A metal site has two groups of $d$ orbitals, $t_{2g}$ and $e_g$. In a mean-field model with round-number parameters, describing no particular material, charge repels charge within each group ($F_{tt}$, $F_{ee}$) and between them ($F_{te}$). Shifting the potential on one group, or on the whole shell, gives a linear-response $U$: the interaction's share of the energy curvature for changing that occupation, with everything else free to relax. Each point of the map is one possible set of repulsions; the non-interacting response is the same throughout.

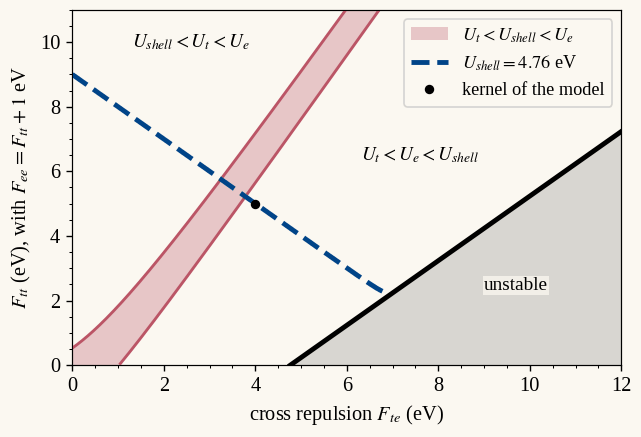

**Exercise.** Your only measurement is $U_{shell}=4.76$ eV.

1. Which simple combination of $F_{tt}$ and $F_{te}$ does it fix? Explain why, given that without interactions a shell shift draws 46% of the charge from $t_{2g}$ and 54% from $e_g$.
2. Start at the black dot and keep $U_{shell}$ fixed. How must $F_{te}$ change for $U_t$ to equal $U_{shell}$? Using $U_t=F_{tt}-F_{te}^2/(3.9\text{ eV}+F_{ee})$, find how far $U_t$ has moved.

**Solution.**

1. The dashed line falls by about 1 eV for every 1 eV to the right, starting from 9 eV on the left axis. So the sum is fixed: $F_{tt}+F_{te}\approx9$ eV. With nearly equal shares, the shell shift averages the repulsions:

$$U_{shell}\approx\tfrac14(F_{tt}+F_{ee}+2F_{te})=\tfrac12(F_{tt}+F_{te})+\tfrac14\text{ eV}\approx4.75\text{ eV}.$$

Relaxation between the groups changes this only slightly along the line.

2. Follow the dashed line up and left, through the band. At its first border $U_e$ equals $U_{shell}$; at the second, $U_t$ does. That crossing lies near $F_{te}=3.2$, $F_{tt}=5.8$ eV, so $F_{te}$ drops by about 0.8 eV. There

$$U_t\approx5.8-\frac{3.2^2}{3.9+6.8}\approx4.8\text{ eV},$$

which matches $U_{shell}$ within reading accuracy. At the dot, $U_t=5-16/9.9\approx3.4$ eV.

$U_t$ has risen by about 1.4 eV, because its own repulsion grew while screening by $e_g$ weakened. The shell measurement registers neither change: they lie along its contour.